Appendix: Optimal sample allocation for two-field lifetime extrapolation

1. Premises and conventions

Identical SiO₂ capacitors are stressed at constant oxide field until each one breaks down. The oxide field x is the voltage across the oxide divided by its thickness. Two stress fields x_L and x_H are used, and life is to be projected to a use field x_U, with x_U < x_L < x_H. All three fields are known and fixed. Of N capacitors, n_L are stressed at x_L and n_H = N − n_L at x_H; these numbers are chosen before the test. Every breakdown time is recorded, and the times are statistically independent.

At field x the breakdown time T follows a Weibull distribution,

P(T ≤ t) = 1 − exp[−(t/η(x))^β],   (1)

with a shape parameter β that is the same at all three fields, and with a characteristic life that follows the exponential-field law

η(x) = η₀ exp(−g x).   (2)

The constants η₀ and g are unknown. Logarithms are natural, and y = ln T, with T expressed in one fixed unit of time.

2. Log life is linear in field and has constant scatter

Put Z = (T/η)^β. By (1), P(Z > z) = exp(−z), so Z is exponentially distributed with unit mean, and

y = ln η(x) + (1/β) ln Z.   (3)

For k > −1 the mean of Z^k = exp(k ln Z) is ∫₀^∞ z^k exp(−z) dz = Γ(1 + k). Hence ln Γ(1 + k) is the cumulant generating function of ln Z. Its first derivative at k = 0 is the mean of ln Z, which is −γ, where γ is Euler's constant. Its second derivative there is the variance of ln Z, which is π²/6. With (2) and (3), the mean m(x) and the standard deviation s of the log life are

m(x) = a − g x, with a = ln η₀ − γ/β,   (4)

s = π/(β√6).   (5)

The mean is linear in x, and s does not depend on x. The steps below use these two properties and the independence of the samples. The quantity to be estimated is m(x_U).

3. The best linear unbiased estimate

Consider an estimate Y = Σ c_i y_i, where the sum runs over all N samples and the weights c_i are fixed numbers. Let w_L and w_H be the sums of the weights over the samples at x_L and at x_H. The mean of Y is

a (w_L + w_H) − g (w_L x_L + w_H x_H).

It equals a − g x_U for every a and g if and only if

w_L + w_H = 1 and w_L x_L + w_H x_H = x_U.   (6)

If all samples were stressed at one field, one of the two sums would vanish and (6) would require x_U to equal that field, which contradicts the premises. Therefore n_L ≥ 1 and n_H ≥ 1. Solving (6) gives

w_L = (x_H − x_U)/(x_H − x_L),
w_H = −(x_L − x_U)/(x_H − x_L).   (7)

Because the samples are independent with equal variance s², the variance of Y is s² Σ c_i². Within the group at x_L,

Σ (c_i − w_L/n_L)² = Σ c_i² − w_L²/n_L ≥ 0,

so Σ c_i² over that group is at least w_L²/n_L, with equality when all its weights equal w_L/n_L. The same argument holds at x_H. The linear unbiased estimate of least variance is therefore

Y = w_L ȳ_L + w_H ȳ_H,   (8)

where ȳ_L and ȳ_H are the mean log lives of the two groups. This is also the value at x_U of the least-squares line: the sum of squared residuals consists of the scatter within the groups, which no line can change, plus n_L and n_H times the squared distances of the line from the group means. The line through both means makes those distances zero, and (8) is its value at x_U.

4. Variance as a function of the allocation

Define the two extrapolation distances

A = x_H − x_U and B = x_L − x_U,

so that A > B > 0 and A − B = x_H − x_L. Let f = n_L/N be the fraction stressed at the lower field. The variance of (8) is s²(w_L²/n_L + w_H²/n_H), and with (7) it becomes

V(f) = (s²/N) [A²/f + B²/(1 − f)]/(A − B)², 0 < f < 1.   (9)

The longer distance A belongs to the group at x_L, because an error in ȳ_L is carried to x_U by a line pivoting about the point at x_H.

5. The minimum

Subtract (A + B)² from the bracket in (9):

A²/f + B²/(1 − f) − (A + B)²
= A²(1 − f)/f + B² f/(1 − f) − 2AB
= [A(1 − f) − B f]²/[f(1 − f)].   (10)

The last line is a square divided by a positive number. It is zero if and only if A(1 − f) = B f, that is, at f* = A/(A + B). In terms of the fields,

f* = (x_H − x_U)/(x_H + x_L − 2x_U),   (11)

V_min = (s²/N) [(x_H + x_L − 2x_U)/(x_H − x_L)]².   (12)

Since A > B, f* exceeds 1/2: more samples go to the lower stress field. The ratio of the group sizes is n_L/n_H = A/B.

Because A(1 − f) − B f = (A + B)(f* − f), equations (9) and (10) also give the cost of any other allocation:

V(f) = V_min {1 + (f − f*)²/[f(1 − f)]}.   (13)

6. Consequences

Whole samples. The number N f* need not be an integer. The second derivative of the bracket in (9), 2A²/f³ + 2B²/(1 − f)³, is positive, so V falls up to f* and rises beyond it. The best integer n_L is thus N f* itself if that is an integer, and otherwise one of its two integer neighbours, subject to n_H ≥ 1. In the second case (12) is a lower bound.

Equal split. For f = 1/2 the bracket in (9) is 2A² + 2B² = (A + B)² + (A − B)², so

V(1/2) = V_min + s²/N.   (14)

Since (A + B)/(A − B) > 1, V_min is larger than s²/N, and an equal split has less than twice the minimum variance.

Voltage in place of field. Multiplying all three fields by the same oxide thickness leaves (11) and (12) unchanged, so oxide voltages may be inserted directly.

Other percentiles. By (1), the time t_F at which a fraction F has failed obeys ln t_F = m(x) + {γ + ln[−ln(1 − F)]}/β. If β is known, the added term is a known constant. The estimate of ln t_F at x_U then has the same variance as Y, and the same allocation is optimal.

7. Numerical illustration

Take a model SiO₂ film of thickness 8 nm with a use voltage of 4 V and stress voltages of 7.2 V and 8.8 V across the oxide. The fields are x_U = 0.500 V/nm, x_L = 0.900 V/nm and x_H = 1.10 V/nm. There are N = 50 capacitors, and the Weibull shape parameter is assumed to be β = 5 and known. Equation (5) gives s = 0.257.

The extrapolation distances are A = 0.600 V/nm and B = 0.400 V/nm. From (7), the weights of the group means are w_L = 3 and w_H = −2. Equation (11) gives

f* = 0.600,

so 30 capacitors are stressed at the lower field and 20 at the higher one. Equation (12) gives a standard deviation of the projected mean log life of

√V_min = 0.257 × 5/√50 = 0.181.

One standard deviation in log life corresponds to a factor exp(0.181) = 1.20 in time.

Equation (9) gives, for three allocations of the same 50 capacitors:

n_L = 30, n_H = 20 (optimal): standard deviation 0.1814
n_L = 25, n_H = 25 (equal): standard deviation 0.1850
n_L = 20, n_H = 30 (reversed): standard deviation 0.1959

By (14), an equal split needs 52 capacitors to reach the standard deviation that the optimal allocation reaches with 50. These values belong to the model film with the assumed β. The fraction f* itself depends on the three fields alone.

The plot below shows the standard deviation √V(f) from (9) against the fraction f stressed at the lower field, with the three fields of this section, N = 50 and β = 5 held fixed. The curve is flat around its minimum at f* = 0.600, so the equal split lies only slightly above it, but it rises steeply when either group becomes small.

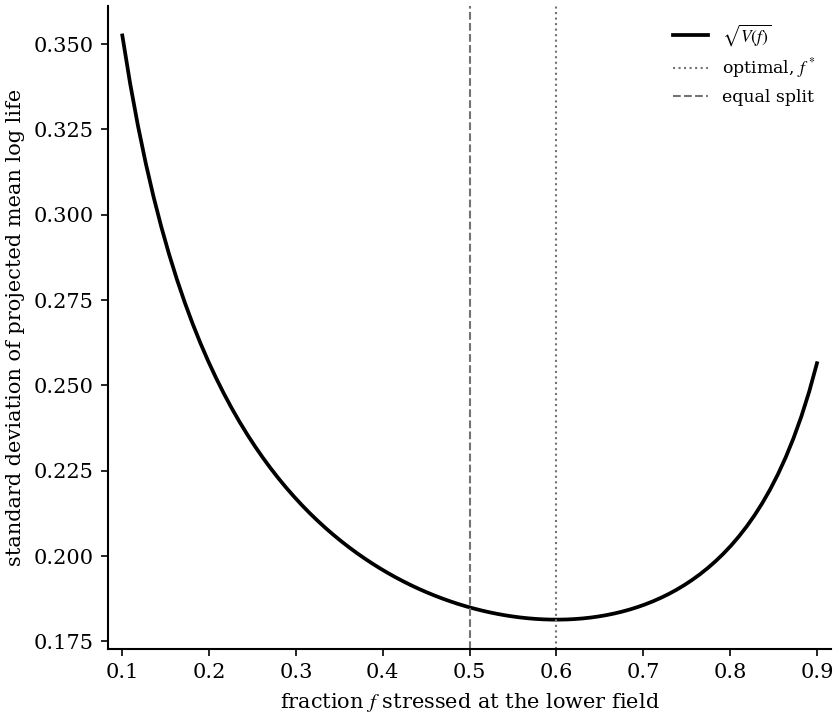

